# Spin mode locking under a periodic train of π pulses

## Premises

1. **Spin.** A quantum dot holds one electron with spin states $|{\uparrow}\rangle$, $|{\downarrow}\rangle$ along the optical axis $z$. A magnetic field along $x$ gives the Hamiltonian $\hbar\Omega\hat S_x$. The vector $\mathbf S$ is the mean spin in these two states, in units of $\hbar$. Its components $S_y$ and $S_z$ decay at the rate $1/T_2$.
2. **Pulses.** All pulses are resonant, have the same circular polarization and are instantaneous on the time scales of precession and decay. Each couples $|{\uparrow}\rangle$ to a trion state $|T\rangle$ (two electrons and a hole) with pulse area $\pi$, and leaves $|{\downarrow}\rangle$ uncoupled.
3. **Trion.** The trion has the lifetime $\tau$. Its population and optical coherences have vanished when the next pulse arrives. Its pseudospin $J$, half the population difference between $|T\rangle$ and the time-reversed state, does not precess, decays at a total rate $\Gamma\ge1/\tau$, and feeds $S_z$ at the rate $J/\tau$. The limit $|\Omega|\tau\to\infty$ is taken, in which the trion returns no spin (Step 2).
4. **Ensemble.** The dots differ in $\Omega$ alone. Its distribution is a time-independent Gaussian with mean $\Omega_0$ and standard deviation $\sigma$. A bar denotes the average over it.

The results hold under these four premises. Superscripts $-$ and $+$ mark values just before and just after a pulse. A *burst* centred at $t_0$ is a signal proportional to $G(t-t_0)$, where

$$G(t)=\overline{\cos\Omega t}=e^{-\sigma^2t^2/2}\cos\Omega_0t .$$

## Results

**Mode locking.** Each pulse acts on the spin as

$$S_z^+=-\tfrac14+\tfrac12S_z^-,\qquad S_x^+=S_y^+=0. \tag{1}$$

For one pulse per period $T_R$, put $q=e^{-T_R/T_2}$ and $c=q\cos\Omega T_R$. Every initial state converges to the periodic state

$$S_z^+=-\frac{1}{4-2c},\qquad S_z^-=-\frac{c}{4-2c}. \tag{2}$$

The magnitude of $S_z^-$ peaks, with the value $q/(4-2q)$, at the modes $\Omega=2\pi\ell/T_R$ with integer $\ell$.

**Rephasing.** At a time $t$ after a pulse, $0<t<T_R$, the ensemble spin is

$$\overline{S_z}(t)=-\frac{e^{-t/T_2}}{2w}\sum_{n=-\infty}^{\infty}r^{|n|}\,G(t-nT_R),\qquad w=\sqrt{4-q^2},\quad r=\frac{q}{2+w}. \tag{3}$$

The term $n=1$ is a burst that grows toward the next pulse. For $\sigma T_R\to\infty$ the ratio of the signals before and after a pulse is

$$\eta=\frac{\overline{S_z^-}}{\overline{S_z^+}}=2-\sqrt{4-q^2}. \tag{4}$$

It rises monotonically with $T_2$, from $\eta\simeq\tfrac14e^{-2T_R/T_2}$ for $T_2\ll T_R$ to $2-\sqrt3$ for $T_2\gg T_R$.

**Two pulses per period.** Let pulses arrive at $t=0$ and $t=T_D$ in each period. Put $T_L=T_R-T_D$ and $q_D=e^{-T_D/T_2}$. In the periodic state, for $T_D<t<T_R$,

$$\overline{S_z}(t)=e^{-(t-T_D)/T_2}\sum_{m,n=-\infty}^{\infty}C_{mn}\,G(t-t_{mn}),\qquad t_{mn}=(m+1)T_D+nT_L, \tag{5}$$

$$C_{mn}=-\frac14\sum_{k=0}^{\infty}\left(\frac q4\right)^{k}p_k(n)\left[p_k(m)+\frac{q_D}{2}\,p_{k+1}(m)\right]. \tag{6}$$

Here $p_k(m)=2^{-k}\binom{k}{(k+|m|)/2}$ if $k-|m|$ is even and non-negative, and $p_k(m)=0$ otherwise. The terms with $n=0$ give bursts at multiples of the delay $T_D$ after the second pulse. Those with $n=1$ and $m<0$ give bursts at multiples of $T_D$ before the first pulse of the next period.

## Derivation

### Step 1. The pulse

In the rotating frame the Hamiltonian during a pulse is $\tfrac12\hbar f(t)X$, with $X=|T\rangle\langle{\uparrow}|+|{\uparrow}\rangle\langle T|$ and $\int f\,dt=\pi$. It commutes with itself at different times, so the propagator is $U=e^{-i\pi X/2}$. Since $X^2$ projects onto the two coupled states,

$$U|{\uparrow}\rangle=-i|T\rangle,\qquad U|T\rangle=-i|{\uparrow}\rangle,\qquad U|{\downarrow}\rangle=|{\downarrow}\rangle .$$

By premise 3 the trion is empty before the pulse. In the basis $(\uparrow,\downarrow,T)$, with $\kappa=S_x^--iS_y^-$, the density matrices are therefore

$$\rho^-=\begin{pmatrix}\frac12+S_z^-&\kappa&0\\ \kappa^*&\frac12-S_z^-&0\\0&0&0\end{pmatrix},\qquad \rho^+=U\rho^-U^\dagger=\begin{pmatrix}0&0&0\\0&\frac12-S_z^-&i\kappa^*\\0&-i\kappa&\frac12+S_z^-\end{pmatrix}.$$

The element $\rho^+_{\uparrow\downarrow}$ is zero, so $S_x^+=S_y^+=0$. The former spin coherence has become an optical coherence, which vanishes before the next pulse. Finally $S_z^+=\tfrac12(\rho^+_{\uparrow\uparrow}-\rho^+_{\downarrow\downarrow})=-\tfrac14+\tfrac12S_z^-$, which proves (1). The trion starts with the pseudospin $J_0=\tfrac12\rho^+_{TT}$, so $0\le J_0\le\tfrac12$.

### Step 2. Between pulses

The Hamiltonian $\hbar\Omega\hat S_x$ gives $\dot S_y=-\Omega S_z$ and $\dot S_z=\Omega S_y$. With decay and feeding by the trion, the combination $s=S_z-iS_y$ obeys

$$\dot s=\lambda s+\frac{J_0}{\tau}e^{-\Gamma t},\qquad \lambda=i\Omega-\frac1{T_2}.$$

By (1), $s(0)=S_z^+$, and the solution is

$$s(t)=S_z^+e^{\lambda t}+\frac{J_0}{\tau(\Gamma+\lambda)}\left(e^{\lambda t}-e^{-\Gamma t}\right).$$

The second term is the returned spin. Its bracket has modulus at most two, while $J_0\le\tfrac12$ and $|\Gamma+\lambda|\ge|\Omega|$. The term is thus bounded by $1/(|\Omega|\tau)$ and vanishes in the limit of premise 3. The real part of the first term is

$$S_z(t)=S_z^+\,e^{-t/T_2}\cos\Omega t. \tag{7}$$

Recombination restores the total electron population to 1, so the next pulse again meets a matrix of the form $\rho^-$.

### Step 3. The periodic state

By (7) the spin before the next pulse is $cS_z^+$. With (1), one period maps

$$S_z^+\mapsto-\tfrac14+\tfrac c2S_z^+ .$$

The fixed point is $-\tfrac14/(1-c/2)$, and multiplying it by $c$ gives $S_z^-$. These are the two values in (2). A deviation from the fixed point is multiplied by $c/2$ in each period, and $|c/2|\le\tfrac12$, so every initial state converges.

Because $dS_z^-/dc=-1/(2-c)^2$ is negative, the extremes of $S_z^-$ lie at $c=\pm q$. They are $-q/(4-2q)$ at $\Omega T_R=2\pi\ell$ and $+q/(4+2q)$ at $\Omega T_R=(2\ell+1)\pi$. The first has the larger magnitude, which proves the mode condition.

### Step 4. The ensemble average

Suppose that the spin after a pulse is an absolutely convergent sum $S_z^+=\sum_jA_je^{i\Omega t_j}$, with real coefficients that are equal for $t_j$ and $-t_j$. Then $\sum_jA_j\sin\Omega t_j=0$, and the addition theorem for the cosine gives $S_z^+\cos\Omega t=\sum_jA_j\cos\Omega(t-t_j)$. Averaging (7) term by term yields

$$\overline{S_z}(t)=e^{-t/T_2}\sum_jA_j\,G(t-t_j). \tag{8}$$

Each harmonic of $S_z^+$ as a function of $\Omega$ thus produces one burst.

To expand (2), put $\theta=\Omega T_R$ and sum two geometric series:

$$\sum_{n=-\infty}^{\infty}r^{|n|}e^{in\theta}=\frac{1-r^2}{1-2r\cos\theta+r^2}.$$

The $r$ of (3) lies between 0 and 1 and satisfies $2r/(1+r^2)=q/2$ and $(1-r^2)/(1+r^2)=w/2$. The sum therefore equals $w/(2-q\cos\theta)$, and

$$S_z^+=-\frac1{2w}\sum_{n=-\infty}^{\infty}r^{|n|}e^{in\Omega T_R}.$$

Inserting these coefficients in (8) proves (3).

For $\sigma T_R\to\infty$, $G(nT_R)\to0$ for every $n\ne0$. The term $n=0$ then remains at $t=0$, and the term $n=1$ at $t=T_R$. Since $qr=(4-w^2)/(2+w)=2-w$,

$$\overline{S_z^+}=-\frac1{2w},\qquad \overline{S_z^-}=-\frac{qr}{2w}=\frac12-\frac1w .$$

Their ratio is (4), which increases with $q$. Expanding it at small $q$ gives $q^2/4$, and $q\to1$ gives $2-\sqrt3$.

### Step 5. Two pulses

Let $a$ and $b$ be $S_z^+$ after the first and the second pulse. Put $c_D=q_D\cos\Omega T_D$ and $c_L=e^{-T_L/T_2}\cos\Omega T_L$. Applying (7) and (1) to each interval gives

$$b=-\tfrac14+\tfrac12c_Da,\qquad a=-\tfrac14+\tfrac12c_Lb .$$

One period thus maps $b\mapsto-\tfrac18(2+c_D)+\tfrac14c_Dc_L\,b$. The multiplier has modulus at most $\tfrac14$, so the iteration converges to

$$b=-\frac{2+c_D}{8-2c_Dc_L}=-\frac14\left(1+\frac{c_D}{2}\right)\sum_{k=0}^{\infty}\left(\frac{c_Dc_L}{4}\right)^k. \tag{9}$$

Term $k$ is the spin left by the pulse pair that arrived $k$ periods earlier.

Now $c_Dc_L=q\cos\Omega T_D\cos\Omega T_L$, and the binomial theorem gives $\cos^k\theta=\sum_mp_k(m)e^{im\theta}$. Expanding each power of a cosine in (9) gives

$$b=\sum_{m,n}C_{mn}\,e^{i\Omega(mT_D+nT_L)}$$

with the coefficients (6). They are real and even in $m$ and in $n$. The weights $p_k(m)$ are non-negative and sum to 1 over $m$, so $\sum_{m,n}|C_{mn}|=(2+q_D)/(8-2q)$ is finite. Equation (8) therefore applies, with time counted from the second pulse, and gives (5).

Every $C_{mn}$ is strictly negative: for a $k\ge\max(|m|,|n|)$ with the parity of $n$, the weight $p_k(n)$ and one of $p_k(m)$, $p_{k+1}(m)$ are positive. The term $k=0$ contributes to $C_{00}$ and $C_{\pm1,0}$ and to no other coefficient. The burst at $2T_D$ therefore follows from a single pulse pair. The other bursts after the second pulse's own decay carry at least one factor $q$ and require spin preserved from earlier periods.

## Illustration: two-pulse pumping of InGaAs dots

Take a model ensemble of singly charged InGaAs dots with an assumed mean $g$ factor $g$ = 0.5, an assumed standard deviation $\Delta g$ = 0.01 and an assumed trion lifetime $\tau$ = 0.2 ns. Two assumed coherence times are compared, $T_2$ = 1000 ns and $T_2$ = 5 ns. All numbers below belong to this model. The field is $B$ = 6 T, the period is $T_R$ = 13 ns and the delay is $T_D$ = 2 ns.

With the Bohr magneton $\mu_B$, the mean frequency is $\Omega_0=g\mu_BB/\hbar$ = 264 rad/ns and the spread is $\sigma=\Delta g\,\mu_BB/\hbar$ = 5.28 rad/ns. The interval $\Omega_0\pm\sigma$ spans $\sigma T_R/\pi$ = 21.8 mode spacings, and each burst has the Gaussian width $1/\sigma$ = 0.190 ns. For a dot at the mean frequency, the bound of Step 2 on the returned spin is $1/(\Omega_0\tau)$ = 0.019.

With one pulse per period, (4) gives $\eta$ = 0.261 for the long coherence time and $\eta$ = 0.00138 for the short one.

With two pulses, the term $(m,n)$ of (5) has the height $h_{mn}=C_{mn}e^{-(t_{mn}-T_D)/T_2}$ at its centre. The table gives these heights, with (6) summed through $k=15$. Its first and last rows are half bursts, cut off by the pulses.

| $(m,n)$ | Centre | Time (ns) | Lowest term of $C_{mn}$ in $q$ | $h_{mn}$, long $T_2$ | $h_{mn}$, short $T_2$ |
|---|---|---|---|---|---|
| $(0,0)$ | $T_D$ | 2 | $-1/4$ | −0.254 | −0.250 |
| $(1,0)$ | $2T_D$ | 4 | $-q_D/16$ | −0.0637 | −0.0281 |
| $(2,0)$ | $3T_D$ | 6 | $-q^2/512$ | −0.00199 | −4.84 × 10⁻⁶ |
| $(3,0)$ | $4T_D$ | 8 | $-q_Dq^2/2048$ | −5.00 × 10⁻⁴ | −5.44 × 10⁻⁷ |
| $(-2,1)$ | $T_R-2T_D$ | 9 | $-q_Dq/256$ | −0.00400 | −4.80 × 10⁻⁵ |
| $(-1,1)$ | $T_R-T_D$ | 11 | $-q/64$ | −0.0158 | −1.92 × 10⁻⁴ |
| $(0,1)$ | $T_R$ | 13 | $-q_Dq/128$ | −0.00788 | −4.31 × 10⁻⁵ |

Shortening $T_2$ lowers the burst at $2T_D$, which a single pulse pair can produce, by a factor of 2.27. It lowers the burst at $T_R-T_D$, which requires spin from earlier periods, by the larger factor of 82.5.

Compared with the burst at $2T_D$, the bursts that require spin from earlier periods fade much faster as $T_2$ shortens, as the plot of $|h_{mn}|$ against $T_2$ shows for $T_R$ = 13 ns and $T_D$ = 2 ns. All four heights level off for $T_2\gg T_R$. Below $T_2\approx T_R$ the burst at $2T_D$ weakens only moderately, while the other three drop steeply, most of all the one at $3T_D$, whose lowest term carries $q^2$.

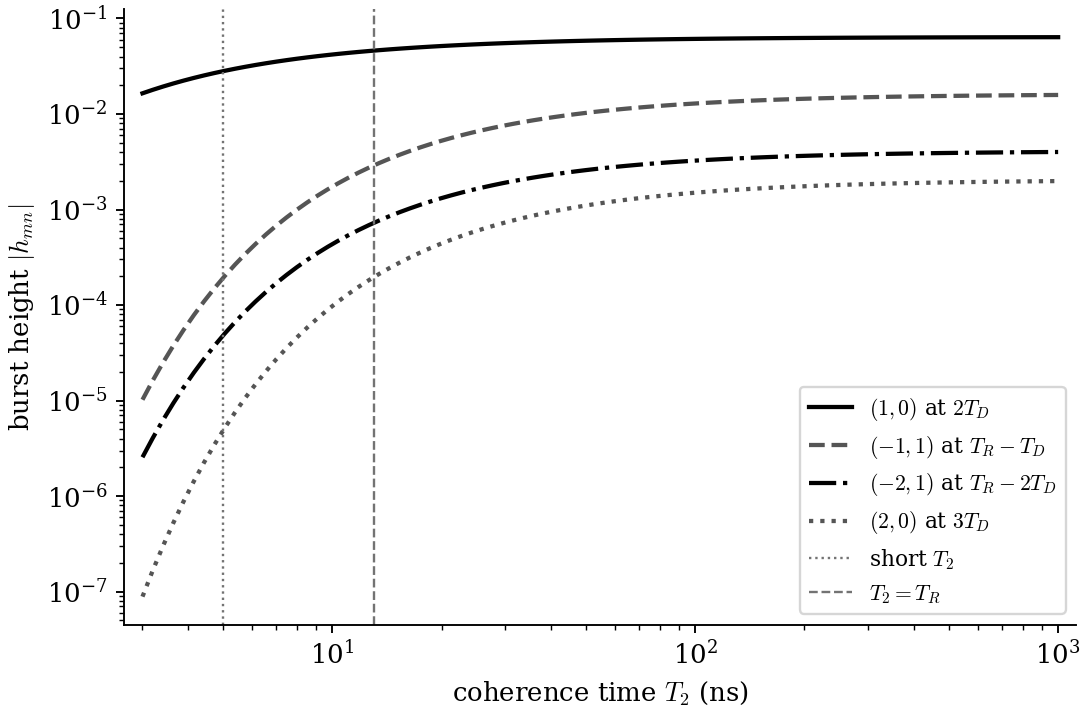

